Dear colleague,

For the Fe–Co spread you plan for the electrode of a magnetic memory stack, the steepest composition gradient at the midpoint comes from placing each source as far off centre as the substrate is above the source plane. With $c$ the atomic fraction of Fe at the midpoint,

$$\left.\frac{dc}{dx}\right|_{0}=2c(1-c)\,\frac{(n+3)\,s}{h^2+s^2}\;\le\;\frac{c(1-c)(n+3)}{h},$$

with equality at $s=h$. For $c=$ 0.65, $n=$ 2 and $h=$ 120 mm the maximum is 0.948 at.% per mm. Below are two derivations, then the premises of each.

## Geometry and conventions

The sources are points in the plane $z=0$: Fe at $x=+s$ and Co at $x=-s$, with $s>0$. Both axes point along $+z$. The substrate lies in the plane $z=h$, and I follow the line $y=0$ on it. Thus $x$ increases towards the Fe side.

Each source emits atoms per unit time and solid angle in proportion to $\cos^n\theta$, where $\theta$ is measured from its axis. The exponent describes emission alone; the tilt of the receiving surface supplies a separate factor $\cos\theta$. Let $K_A$ (Fe) and $K_B$ (Co) be the on-axis intensities multiplied by the probabilities that an arriving atom stays in the film. At distance $r=h/\cos\theta$ the incorporated flux is

$$F=\frac{K\cos^n\theta\,\cos\theta}{r^2}=\frac{K\cos^{n+3}\theta}{h^2}=\frac{K\,h^{n+1}}{r^{n+3}} .$$

The local Fe fraction is $c(x)=F_A/(F_A+F_B)$. At $x=0$ the two distances are equal, so

$$c\equiv c(0)=\frac{K_A}{K_A+K_B}.$$

This midpoint fraction does not depend on $s$. You can therefore move both sources symmetrically without resetting their strengths. Your composition requires $K_A/K_B=c/(1-c)=$ 1.86, which is also the ratio of the atomic deposition rates that each source alone must give at the midpoint.

## First derivation: differentiate the angles

Define signed angles by

$$\tan\theta_A=\frac{s-x}{h},\qquad \tan\theta_B=\frac{s+x}{h}.$$

Differentiating gives $\theta_A'=-\cos^2\theta_A/h$ and $\theta_B'=+\cos^2\theta_B/h$, where a prime means $d/dx$. Since $F\propto\cos^{n+3}\theta$,

$$\frac{F_A'}{F_A}=-(n+3)\tan\theta_A\,\theta_A'=\frac{(n+3)\sin2\theta_A}{2h},$$

$$\frac{F_B'}{F_B}=-\frac{(n+3)\sin2\theta_B}{2h}.$$

The quotient rule applied to $c(x)$ gives

$$\frac{dc}{dx}=\frac{F_A'F_B-F_AF_B'}{(F_A+F_B)^2}
=c(x)[1-c(x)]\left(\frac{F_A'}{F_A}-\frac{F_B'}{F_B}\right).$$

Hence, at every point of the line,

$$\frac{dc}{dx}=c(x)[1-c(x)]\,\frac{n+3}{2h}\left(\sin2\theta_A+\sin2\theta_B\right).$$

At the midpoint $\theta_A=\theta_B=\theta_0$ with $\tan\theta_0=s/h$. Therefore

$$\left.\frac{dc}{dx}\right|_0=\frac{c(1-c)(n+3)}{h}\sin2\theta_0,
\qquad \sin2\theta_0=\frac{2sh}{h^2+s^2}.$$

This is the stated gradient. For $0<\theta_0<\pi/2$ the sine reaches its maximum, 1, at $\theta_0=\pi/4$ alone. That means $s=h$, and the maximum follows.

The plot below shows the midpoint slope against the offset $s$ for your height of 120 mm and for heights of 80 and 160 mm, with $c=$ 0.65 and $n=$ 2 held fixed. Each curve peaks where the offset equals its own height, and the peak is lower for a greater height. Beyond the peak the slope falls more gradually than it rose.

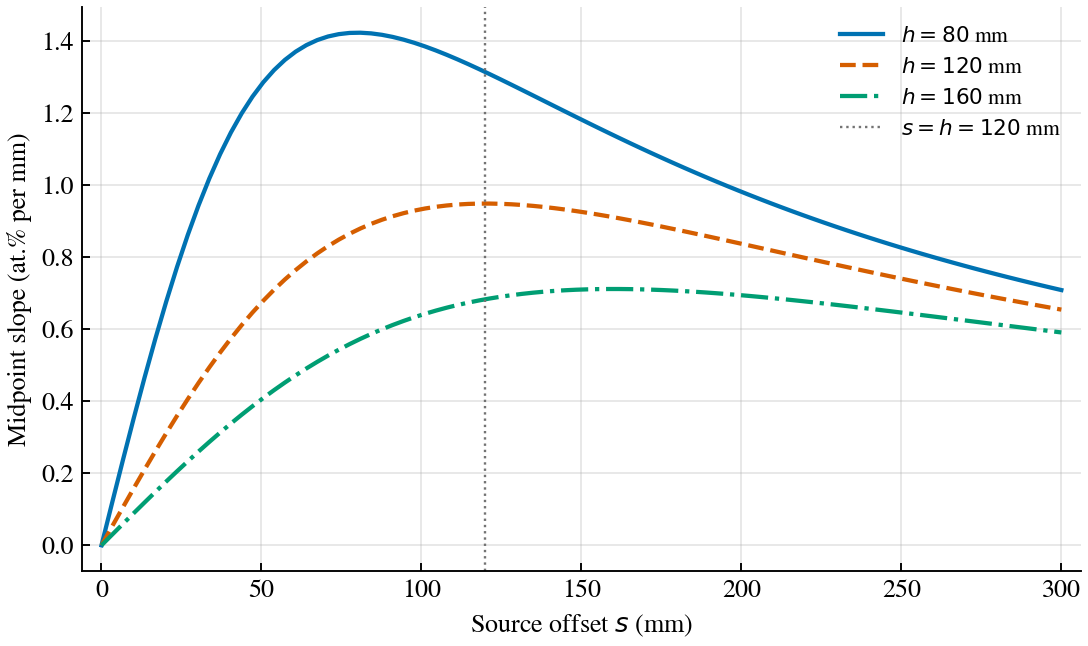

## Second derivation: compare finite distances

This route first finds the whole composition profile and bounds a finite composition change. The slope comes last, as a limit.

Put $Q=h^2+s^2+x^2$. The squared distances from a substrate point to the sources are

$$r_A^2=Q-2sx,\qquad r_B^2=Q+2sx .$$

With equal exponents, the flux ratio depends on position through the distance ratio:

$$\frac{F_A}{F_B}=\frac{K_A}{K_B}\left(\frac{r_B}{r_A}\right)^{n+3}
=\frac{c}{1-c}\left(\frac{1+q}{1-q}\right)^{(n+3)/2},\qquad q=\frac{2sx}{Q}.$$

Both squared distances are positive, so $|q|<1$. Let $\Lambda$ be the logarithm of the factor by which the flux ratio differs from its midpoint value. Then

$$\Lambda(x)=(n+3)\,\operatorname{artanh}q,
\qquad c(x)=\frac{c\,e^{\Lambda}}{1-c+c\,e^{\Lambda}} .$$

Now fix a position $x>0$ and vary $s$. The square

$$\left(\sqrt{s}-\sqrt{\frac{h^2+x^2}{s}}\right)^2\ge0$$

gives $Q/s=s+(h^2+x^2)/s\ge2\sqrt{h^2+x^2}$. Consequently

$$q\le\frac{x}{\sqrt{h^2+x^2}},\qquad
\Lambda(x)\le(n+3)\,\operatorname{arsinh}\frac{x}{h}.$$

The second inequality uses the increase of artanh with its argument and the identity $\operatorname{artanh}(x/\sqrt{h^2+x^2})=\operatorname{arsinh}(x/h)$. Equality holds at $s=\sqrt{h^2+x^2}$.

To return to atomic fractions, subtract the midpoint value:

$$c(x)-c=\frac{c(1-c)(e^\Lambda-1)}{1+c(e^\Lambda-1)} .$$

Divide by $x$ and let $x\to0$. Then $\Lambda\to0$, $(e^\Lambda-1)/\Lambda\to1$, $\operatorname{artanh}(q)/q\to1$ and $q/x\to2s/(h^2+s^2)$. The result is

$$\left.\frac{dc}{dx}\right|_0=c(1-c)\lim_{x\to0}\frac{\Lambda}{x}
=2c(1-c)\frac{(n+3)s}{h^2+s^2}.$$

The finite bound, divided by $x$, has the limit $(n+3)/h$. No offset can therefore give a midpoint slope above $c(1-c)(n+3)/h$. Setting $s=h$ in the slope attains this value. It is the sole optimum, because equality requires $2sh=h^2+s^2$, or $(s-h)^2=0$.

## What this means for your spread

The following profile is calculated for $s=h=$ 120 mm. The last column continues the midpoint tangent.

| $x$ (mm) | Fe fraction | Slope (at.% per mm) | Tangent value |
|---:|---:|---:|---:|
| −10 | 0.551 | 1.03 | 0.555 |
| 0 | 0.65 | 0.948 | 0.65 |
| +10 | 0.738 | 0.803 | 0.745 |

The slope is larger at $x=$ −10 mm than at the midpoint. This agrees with the theorem, which compares offsets at a fixed composition: moving from the midpoint to $x=$ −10 mm brings $c(x)$ closer to $1/2$ and raises $c(x)[1-c(x)]$. The general slope in the first derivation also gives a ceiling for every point on the line and every offset,

$$\frac{dc}{dx}\le\frac{n+3}{4h},$$

because each sine is at most 1 and $c(x)[1-c(x)]\le1/4$. For your height and exponent this ceiling is 1.04 at.% per mm.

If you want the largest composition difference between the points $-x$ and $+x$, use $s=\sqrt{h^2+x^2}$. This offset maximises $\Lambda(x)$, and $\Lambda$ is odd in $x$, so it raises the Fe fraction at one end and lowers it at the other as far as possible. For $x=$ 10 mm it is 120.4 mm.

Offset also changes the deposition rate. At fixed source strengths, the midpoint flux varies as $(h^2+s^2)^{-(n+3)/2}$:

| Offset $s$ (mm) | Midpoint slope (at.% per mm) | Flux relative to $s=h$ |
|---:|---:|---:|
| 60 | 0.758 | 3.24 |
| 120 | 0.948 | 1 |
| 240 | 0.758 | 0.101 |

Halving and doubling the optimum offset both leave $4/5$ of the maximum slope, but the smaller offset gives the higher flux.

## What each route assumes

**Both routes** assume point sources at equal heights and opposite offsets, parallel axes normal to the substrate, and straight, unobstructed flight. They also assume that each element's probability of staying in the film is the same at all positions and angles, and that deposited atoms are neither removed nor moved along the surface. The height and exponent stay fixed while $s$ varies.

**The first route** needs the fluxes and their first derivatives at one point. It does not need equal emission exponents. If they are $n_A$ and $n_B$, the same steps give

$$\left.\frac{dc}{dx}\right|_0=\frac{c(1-c)}{h}\left(\frac{n_A+n_B}{2}+3\right)\sin2\theta_0 .$$

The optimum remains $s=h$ at fixed $c$, provided you reset the source strengths as $s$ changes, since the midpoint fluxes then carry different powers of $\cos\theta_0$.

**The second route** uses equal exponents from the outset, because they reduce the flux ratio to a power of the distance ratio. In return it gives the composition at finite distances and the best offset for a substrate of finite width. It needs a limit at the end to turn the finite change into a slope.